\section*{Scaling of the exchange-correlation kernel with the coupling constant}

\subsection*{Premises and conventions}

I work in Hartree atomic units and treat $N$ nonrelativistic electrons with the Hamiltonian
\begin{equation}\label{eq:H}
\hat H^\lambda=-\frac12\sum_i\nabla_i^2+\lambda\hat W+\sum_i v^\lambda(\mathbf r_i,t),\qquad
\hat W=\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.
\end{equation}
The coupling constant $\lambda$ sets the strength of the repulsion, and the potential $v^\lambda[n]$ is adjusted so that the density $n(\mathbf r,t)$ is the same at every $\lambda$. For $t\le0$ the potential is static and the system is in its ground state, with density $n_0(\mathbf r)$.

I make three assumptions for $0\le\lambda\le1$. The initial ground state is nondegenerate. A potential that produces $n$ exists and is unique up to an additive function of time. This potential is differentiable with respect to the density at $n_0$. Equations between potentials hold up to the additive function, and kernels act on density changes that conserve $N$.

At $\lambda=0$ the Schr\"odinger equation separates into the time-dependent Kohn--Sham equations, with the potential $v_s=v^0$. I define the exchange-correlation (xc) potential at coupling $\lambda$ by
\begin{equation}\label{eq:vxc}
v_s[n]=v^\lambda[n]+\lambda v_H[n]+v_{xc}^\lambda[n],\qquad
v_H[n](\mathbf r,t)=\int d^3r'\,\frac{n(\mathbf r',t)}{|\mathbf r-\mathbf r'|},
\end{equation}
and the xc kernel by
\begin{equation}\label{eq:fdef}
f_{xc}^\lambda[n_0](\mathbf r,\mathbf r',t-t')=\left.\frac{\delta v_{xc}^\lambda[n](\mathbf r,t)}{\delta n(\mathbf r',t')}\right|_{n_0}.
\end{equation}
The kernel is retarded: it vanishes for $t<t'$. My Fourier transforms are $\int dt\,e^{i\omega t}$ in time and $\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}$ in space. An xc quantity without a superscript belongs to $\lambda=1$.

\subsection*{Problem 1. Stretching space and time}

Let $\Psi$ evolve under \eqref{eq:H} with density $n$. For $\gamma>0$ define
\begin{equation}
\Psi_\gamma(\mathbf r_1,\dots,\mathbf r_N,t)=\gamma^{3N/2}\,\Psi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N,\gamma^2t).
\end{equation}
Find the density of $\Psi_\gamma$ and the Hamiltonian under which it evolves.

\paragraph{Solution.}
The square of the prefactor is $\gamma^{3N}$, and integrating over $N-1$ coordinates removes $\gamma^{3(N-1)}$. The density is therefore
\begin{equation}\label{eq:ngamma}
n_\gamma(\mathbf r,t)=\gamma^3n(\gamma\mathbf r,\gamma^2t),
\end{equation}
which again integrates to $N$.

I write the Schr\"odinger equation for $\Psi$ at the arguments $\gamma\mathbf r_i$ and $\gamma^2t$, and multiply it by $\gamma^{2+3N/2}$. By the chain rule, the time derivative and each Laplacian absorb a factor $\gamma^2$ on becoming derivatives of $\Psi_\gamma$. The repulsion becomes $\gamma^2\lambda/|\gamma\mathbf r_i-\gamma\mathbf r_j|=\gamma\lambda/|\mathbf r_i-\mathbf r_j|$. Hence
\begin{equation}
i\partial_t\Psi_\gamma=\Big[-\frac12\sum_i\nabla_i^2+\gamma\lambda\hat W+\sum_i\gamma^2v^\lambda(\gamma\mathbf r_i,\gamma^2t)\Big]\Psi_\gamma .
\end{equation}
For $t\le0$ the operator in brackets is unitarily equivalent to $\gamma^2\hat H^\lambda$. The order of the levels is preserved, so $\Psi_\gamma$ also starts from a nondegenerate ground state. The stretching is invertible, so the uniqueness of the potential carries over as well. I can then identify the potential that produces $n_\gamma$ at coupling $\gamma\lambda$:
\begin{equation}\label{eq:master}
v^{\gamma\lambda}[n_\gamma](\mathbf r,t)=\gamma^2\,v^\lambda[n](\gamma\mathbf r,\gamma^2t).
\end{equation}

\subsection*{Problem 2. The xc potential}

For $0<\lambda\le1$, express $v_{xc}^\lambda$ through the xc potential at full coupling.

\paragraph{Solution.}
I treat the three other terms of \eqref{eq:vxc} in turn. The choice $\gamma=1/\lambda$ in \eqref{eq:master} brings the coupling to one, and the density to
\begin{equation}\label{eq:nl}
n_{1/\lambda}(\mathbf r,t)=\lambda^{-3}n(\mathbf r/\lambda,t/\lambda^2).
\end{equation}
After renaming the arguments I have
\begin{equation}\label{eq:vl}
v^\lambda[n](\mathbf r,t)=\lambda^2v^1[n_{1/\lambda}](\lambda\mathbf r,\lambda^2t).
\end{equation}
Zero coupling stays zero under any stretching. Equation \eqref{eq:master} at zero coupling, with the same $\gamma$, thus gives
\begin{equation}\label{eq:vs}
v_s[n](\mathbf r,t)=\lambda^2v_s[n_{1/\lambda}](\lambda\mathbf r,\lambda^2t).
\end{equation}
In the Hartree integral I substitute $\mathbf R'=\lambda\mathbf r'$:
\begin{equation}
v_H[n_{1/\lambda}](\lambda\mathbf r,\lambda^2t)=\int d^3R'\,\frac{\lambda^{-3}n(\mathbf R'/\lambda,t)}{|\lambda\mathbf r-\mathbf R'|}=\frac1\lambda\,v_H[n](\mathbf r,t).
\end{equation}
So $\lambda v_H[n]$ is also $\lambda^2$ times its full-coupling counterpart at the stretched arguments. Subtracting this term and \eqref{eq:vl} from \eqref{eq:vs} leaves
\begin{equation}\label{eq:vxcscale}
v_{xc}^\lambda[n](\mathbf r,t)=\lambda^2v_{xc}[n_{1/\lambda}](\lambda\mathbf r,\lambda^2t).
\end{equation}

\subsection*{Problem 3. The kernel}

Derive the scaling relation for $f_{xc}^\lambda$, first in time and then in frequency.

\paragraph{Solution.}
I put $n=n_0+\delta n$ in \eqref{eq:vxcscale}. The map \eqref{eq:nl} is linear, so the stretched system has the ground-state density $n_{0,1/\lambda}(\mathbf r)=\lambda^{-3}n_0(\mathbf r/\lambda)$ and a density change stretched in the same way. To first order,
\begin{equation}
\begin{split}
\delta v_{xc}^\lambda(\mathbf r,t)=\lambda^2\int d^3R'\,dT'\,&f_{xc}[n_{0,1/\lambda}](\lambda\mathbf r,\mathbf R',\lambda^2t-T')\\
&\times\lambda^{-3}\,\delta n(\mathbf R'/\lambda,T'/\lambda^2).
\end{split}
\end{equation}
The substitutions $\mathbf R'=\lambda\mathbf r'$ and $T'=\lambda^2t'$ bring the Jacobian $\lambda^5$, and the powers combine to $\lambda^{2+5-3}=\lambda^4$. Comparison with \eqref{eq:fdef} gives
\begin{equation}
f_{xc}^\lambda[n_0](\mathbf r,\mathbf r',t-t')=\lambda^4f_{xc}[n_{0,1/\lambda}]\big(\lambda\mathbf r,\lambda\mathbf r',\lambda^2(t-t')\big).
\end{equation}
In the Fourier integral I use $T=\lambda^2(t-t')$ as the variable. The measure supplies $\lambda^{-2}$ and the phase becomes $e^{i(\omega/\lambda^2)T}$, so that
\begin{equation}\label{eq:result}
\boxed{f_{xc}^\lambda[n_0](\mathbf r,\mathbf r',\omega)=\lambda^2f_{xc}[n_{0,1/\lambda}](\lambda\mathbf r,\lambda\mathbf r',\omega/\lambda^2).}
\end{equation}
Since $\lambda^2$ is real and positive, the same substitution works in the upper half of the frequency plane. The relation therefore holds at the imaginary frequencies $\omega=iu$, $u>0$, which I need for the energy.

\subsection*{Problem 4. The uniform gas}

Specialise \eqref{eq:result} to the three-dimensional electron gas, and find variables in which the scaling changes the density and nothing else.

\paragraph{Solution.}
I take the thermodynamic limit and assume that the ground state is uniform and spin-unpolarised for all couplings up to one. A neutralising background, whose interactions carry the same factor $\lambda$, cancels the $q=0$ part of the repulsion. The density fixes the Wigner--Seitz radius and the Fermi wave number:
\begin{equation}
n_0=\frac{3}{4\pi r_s^3}=\frac{k_F^3}{3\pi^2}.
\end{equation}
The stretched density is $n_0/\lambda^3$, so $r_s$ goes to $\lambda r_s$ and $k_F$ to $k_F/\lambda$. The kernel depends on position through $\mathbf r-\mathbf r'$. In its spatial transform I substitute $\mathbf R=\lambda(\mathbf r-\mathbf r')$, which supplies $\lambda^{-3}$ and turns $q$ into $q/\lambda$. For $q>0$ this gives
\begin{equation}\label{eq:gas}
\boxed{f_{xc}^\lambda(r_s,q,\omega)=\frac1\lambda\,f_{xc}\Big(\lambda r_s,\frac q\lambda,\frac\omega{\lambda^2}\Big).}
\end{equation}

With $v_C(q)=4\pi/q^2$ I define the local-field factor $G^\lambda$ by $f_{xc}^\lambda=-\lambda v_CG^\lambda$. On the imaginary frequency axis I introduce
\begin{equation}
z=\frac q{2k_F},\qquad y=\frac u{qk_F}.
\end{equation}
Both are unchanged when $q$ and $k_F$ are divided by $\lambda$ and $u$ by $\lambda^2$. Because $v_C(q/\lambda)/\lambda=\lambda v_C(q)$, the prefactors on the two sides of \eqref{eq:gas} cancel, and
\begin{equation}\label{eq:G}
G^\lambda(r_s;z,y)=G(\lambda r_s;z,y).
\end{equation}
At fixed $z$ and $y$, weakening the interaction is thus the same as compressing the gas. A term of $G$ proportional to $r_s^m$ contributes a term proportional to $\lambda^{m+1}$ to the kernel. The linear rule $f_{xc}^\lambda=\lambda f_{xc}$ holds throughout precisely when $G$ is independent of $r_s$ at fixed $z$ and $y$.

\subsection*{Problem 5. The density response}

Find the response function $\chi^\lambda$ of the gas in these variables, and recover \eqref{eq:gas} from the scaling of $\chi^\lambda$.

\paragraph{Solution.}
The interacting and the Kohn--Sham system share one density change, $\delta n=\chi^\lambda\delta v^\lambda=\chi_0\,\delta v_s$. Linearising \eqref{eq:vxc} and dividing by $\delta n$ gives the Dyson equation
\begin{equation}\label{eq:dyson}
f_{xc}^\lambda=\frac1{\chi_0}-\frac1{\chi^\lambda}-\lambda v_C .
\end{equation}
For $\chi_0$ I use the Lindhard formula for both spins at zero temperature, with $\Delta=\mathbf k\cdot\mathbf q+q^2/2$:
\begin{equation}
\chi_0(q,iu)=-4\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{\Delta}{\Delta^2+u^2}=-\frac{k_F}{\pi^2}\,L(z,y).
\end{equation}
I cut the Fermi sphere into discs perpendicular to $\mathbf q$, at height $k_Fx$. A disc has the volume $\pi k_F^3(1-x^2)\,dx$, and on it $\Delta=qk_F(x+z)$. Then
\begin{equation}\label{eq:L}
\begin{split}
L&=\frac1{4z}\int_{-1}^1dx\,\frac{(1-x^2)(x+z)}{(x+z)^2+y^2}\\
&=\frac12+\frac{1-z^2+y^2}{4z}\operatorname{artanh}\frac{2z}{1+z^2+y^2}
-\frac y2\Big[\arctan\frac{1+z}y+\arctan\frac{1-z}y\Big].
\end{split}
\end{equation}
Each negative value of $x+z$ in the integral is paired with the opposite positive value, which has the larger weight $1-x^2$, so $L>0$. I abbreviate
\begin{equation}
g=\frac1{\pi k_F}\propto r_s,\qquad X=-v_C\chi_0=\frac{gL}{z^2}>0,
\end{equation}
and solve \eqref{eq:dyson} for the response:
\begin{equation}\label{eq:chi}
v_C\chi^\lambda=-\frac{X}{1+\lambda X(1-G^\lambda)} .
\end{equation}

For the second route to \eqref{eq:gas} I follow a single density wave through \eqref{eq:nl}. Its wave number becomes $q/\lambda$, its frequency $\omega/\lambda^2$, and its amplitude is divided by $\lambda^3$. By \eqref{eq:vl} the amplitude of the driving potential is divided by $\lambda^2$. The ratio of the amplitudes gives
\begin{equation}
\chi^\lambda(r_s,q,\omega)=\lambda\,\chi^1(\lambda r_s,q/\lambda,\omega/\lambda^2).
\end{equation}
The Lindhard function obeys the same law, since it is $k_F$ times a function of $z$ and $y$. Each of the three terms on the right of \eqref{eq:dyson} is therefore $1/\lambda$ times its full-coupling value at the scaled arguments, which is \eqref{eq:gas}.

\subsection*{Problem 6. The adiabatic connection}

Express the correlation energy per electron, $\epsilon_c$, through the kernel at full coupling, and separate its potential and kinetic parts.

\paragraph{Solution.}
I define $\epsilon_c$ as the ground-state energy per electron minus the kinetic and exchange energies of the free Fermi sea. I assume that the ground state varies continuously with $\lambda$. The Hellmann--Feynman theorem then gives
\begin{equation}\label{eq:ac}
\epsilon_c=\int_0^1d\lambda\,U^\lambda,\qquad U^\lambda=\frac{\langle\hat W\rangle_\lambda-\langle\hat W\rangle_0}N,
\end{equation}
where $\hat W$ now includes the background. The interaction energy follows from the structure factor $S^\lambda$, and $S^\lambda$ follows from the zero-temperature fluctuation-dissipation theorem:
\begin{equation}
\frac{\langle\hat W\rangle_\lambda}N=\frac12\int\frac{d^3q}{(2\pi)^3}\,v_C\,(S^\lambda-1),\qquad
S^\lambda(q)=-\frac1{\pi n_0}\int_0^\infty du\,\chi^\lambda(q,iu).
\end{equation}
Subtracting the values at zero coupling, I obtain
\begin{equation}
U^\lambda=-\frac1{2\pi n_0}\int\frac{d^3q}{(2\pi)^3}\int_0^\infty du\,v_C\,(\chi^\lambda-\chi_0).
\end{equation}
The measures are $d^3q/(2\pi)^3=4k_F^3z^2dz/\pi^2$ and $du=2k_F^2z\,dy$. With \eqref{eq:chi} and \eqref{eq:G},
\begin{equation}\label{eq:U}
U^\lambda(r_s)=-\frac{12k_F^2}\pi\int_0^\infty dz\,z^3\int_0^\infty dy\,
\frac{\lambda X^2\,[1-G(\lambda r_s;z,y)]}{1+\lambda X\,[1-G(\lambda r_s;z,y)]}.
\end{equation}
Equations \eqref{eq:ac} and \eqref{eq:U} determine $\epsilon_c$ from the full-coupling kernel at the radii between zero and $r_s$.

Replacing $r_s$ by $\lambda r_s$ turns $X$ into $\lambda X$ and $k_F^2$ into $k_F^2/\lambda^2$. Equation \eqref{eq:U} therefore satisfies $U^\lambda(r_s)=\lambda U(\lambda r_s)$, where $U=U^1$ is the potential part of the correlation energy. The integral over the coupling becomes an integral over the radius:
\begin{equation}
\epsilon_c(r_s)=\frac1{r_s^2}\int_0^{r_s}ds\,s\,U(s).
\end{equation}
Differentiating $r_s^2\epsilon_c$ gives the potential part, and the remainder is the kinetic part:
\begin{equation}\label{eq:virial}
U=2\epsilon_c+r_s\frac{d\epsilon_c}{dr_s},\qquad t_c=\epsilon_c-U=-\frac{d(r_s\epsilon_c)}{dr_s}.
\end{equation}
I have used no particular form of $G$, so these relations hold for any model kernel that is continued in $\lambda$ by \eqref{eq:gas} and for which the integrals converge.

\subsection*{Problem 7. A model kernel}

Assume at full coupling the model
\begin{equation}\label{eq:model}
f_{xc}(r_s,q,\omega)=-\frac{4\pi}{q^2+\kappa^2(1-i\omega\tau)},\qquad
\kappa^2=\frac{4k_F^2}{1+bg},\qquad\tau=\frac{2c}{k_F^2},
\end{equation}
with constants $b\ge0$ and $c\ge0$. Fix $b$ from the high-density energy, find $f_{xc}^\lambda$, and do the integral over $\lambda$.

\paragraph{Solution.}
The assumed parameter $c$ is the memory time $\tau$ in units of the inverse Fermi energy, and $c=0$ gives a static kernel. For $c>0$ the pole lies at $\omega=-i(q^2+\kappa^2)/(\kappa^2\tau)$, in the lower half-plane, so the kernel is retarded.

To fix $b$ I impose the compressibility sum rule, $f_{xc}(q\to0,\omega=0)=d^2(n_0\epsilon_{xc})/dn_0^2$. For $r_s\to0$ the xc energy per electron consists of exchange and the Gell-Mann--Brueckner logarithm,
\begin{equation}
\epsilon_{xc}=-\frac{3k_F}{4\pi}+\frac{1-\ln2}{\pi^2}\ln r_s+\text{const}+\dots
\end{equation}
The terms shown give the second derivative $-\pi/k_F^2-(1-\ln2)/k_F^3$, while the model gives $-\pi/k_F^2-b/k_F^3$. I therefore set $b=1-\ln2$, and keep this value at every $r_s$ as part of the model.

Under $r_s\to\lambda r_s$, $g$ goes to $\lambda g$ and $\tau$ to $\lambda^2\tau$. The product $\omega\tau$ is then unchanged by the scaling, and \eqref{eq:gas} yields
\begin{equation}\label{eq:fl}
f_{xc}^\lambda(r_s,q,\omega)=-\frac{4\pi\lambda}{q^2+4k_F^2(1-i\omega\tau)/(1+\lambda bg)}.
\end{equation}
Its static long-wavelength limit is $-\lambda\pi/k_F^2-\lambda^2b/k_F^3$: the exchange term is linear in $\lambda$ and the correlation term quadratic.

At $\omega=iu$ I have $1-i\omega\tau=1+4czy$, and so
\begin{equation}
\frac1{1-G^\lambda}=1+P\,(1+\lambda bg),\qquad P=\frac{z^2}{1+4czy}.
\end{equation}
The fraction in \eqref{eq:U} reduces to
\begin{equation}\label{eq:frac}
\frac{\lambda X^2}{A+\lambda B},\qquad A=1+P,\qquad B=X+bgP .
\end{equation}
Writing $\lambda/(A+\lambda B)=[1-A/(A+\lambda B)]/B$, I integrate over $\lambda$ and find
\begin{equation}\label{eq:ec}
\epsilon_c=-\frac{12k_F^2}\pi\int_0^\infty dz\,z^3\int_0^\infty dy\,\frac{X^2}B\Big[1-\frac AB\ln\Big(1+\frac BA\Big)\Big].
\end{equation}

Three comparison cases have the same form, each with $B=X$. The random-phase approximation (RPA), $f_{xc}=0$, has $A=1$. Dropping the correlation term, $b=0$, gives $A=1+P$. The linear rule $f_{xc}^\lambda=\lambda f_{xc}$, which violates \eqref{eq:gas} for $b>0$, gives $A=1+P(1+bg)$. For $0<\lambda<1$ the denominator $A+\lambda B$ grows from the RPA through $b=0$ and the scaled kernel to the linear rule, while the numerator is positive and fixed. Hence
\begin{equation}\label{eq:order}
\epsilon_c^{\rm RPA}<\epsilon_c^{b=0}<\epsilon_c<\epsilon_c^{\rm lin}<0 .
\end{equation}
Raising $c$ lowers $P$ and with it the denominator, so memory moves each of the three kernel energies towards the RPA.

\subsection*{Problem 8. An electron gas modelling aluminium}

As a model of the conduction electrons in an aluminium line, take an fcc lattice with an assumed cube edge $a=0.4$~nm and an assumed valence $Z=3$, and spread the electrons uniformly. Assume $c=0.5$ for the dynamic kernel. Find the correlation energy of this model, its potential and kinetic parts, and the error of the linear rule.

\paragraph{Solution.}
The cube holds four atoms, so $n_0=4Z/a^3=187.5$~nm$^{-3}$. In atomic units this means
\begin{equation}
r_s=2.05,\qquad k_F=0.937,\qquad g=0.340,\qquad bg=0.104.
\end{equation}
At the midpoint $\lambda=1/2$ of the adiabatic connection, \eqref{eq:gas} calls for twice the kernel of a gas eight times denser, with radius $1.02$, taken at wave number $2q$ and frequency $4\omega$. By \eqref{eq:fl}, the static long-wavelength kernel there is $0.476$ times its full-coupling value, where the linear rule gives one half.

The gap between the scaled kernel and the linear rule is widest at weak coupling and long wavelength, as the curves of $f_{xc}^\lambda/(\lambda f_{xc})$ against $\lambda$ show for $\omega=0$, $r_s=2.05$ and four wave numbers. For $q\to0$ the ratio rises along a straight line from $1/(1+bg)=0.906$ to one at full coupling. At larger $q$ it stays closer to one, because \eqref{eq:fl} tends to $-4\pi\lambda/q^2$, which is linear in $\lambda$.

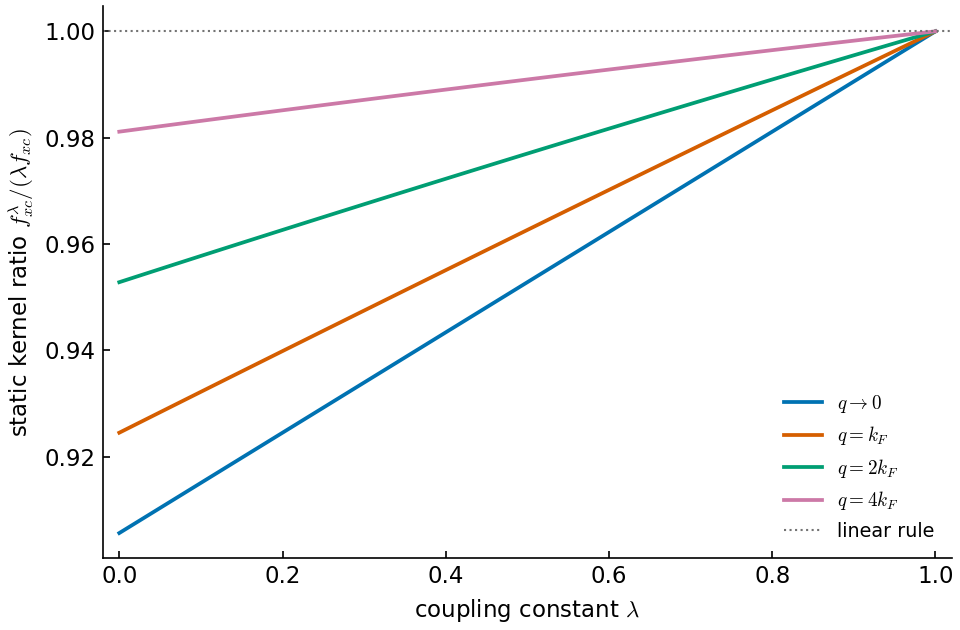

I evaluate \eqref{eq:ec} with the function $L$ of \eqref{eq:L}, using the midpoint rule in $\ln z$ and $\ln y$. The RPA gives $\epsilon_c^{\rm RPA}=-1.667$~eV per electron, and the kernels give the following energies per electron, in eV.

\begin{center}
\begin{tabular}{lcc}
\hline
Kernel & static, $c=0$ & dynamic, $c=0.5$\\
\hline
$b=0$ & $-1.359$ & $-1.444$\\
$b=1-\ln2$, scaled by \eqref{eq:gas} & $-1.347$ & $-1.433$\\
$b=1-\ln2$, linear rule & $-1.340$ & $-1.428$\\
\hline
\end{tabular}
\end{center}

Both columns follow the order \eqref{eq:order}, and each dynamic entry lies below its static neighbour. The linear rule gives the correlation term of the kernel too much weight at intermediate coupling. It raises the energy by $6.8$~meV for the static kernel and by $5.9$~meV for the dynamic one.

For the scaled dynamic kernel, \eqref{eq:U} at $\lambda=1$ with the fraction \eqref{eq:frac} gives the potential part $U=-2.30$~eV, and \eqref{eq:virial} gives the kinetic part $t_c=0.86$~eV. The correlation energy of the model gas at $r_s=2.05$ is their sum,
\begin{equation}
\epsilon_c=-1.43\ \text{eV per electron},
\end{equation}
which is $14$ percent smaller in magnitude than the RPA value.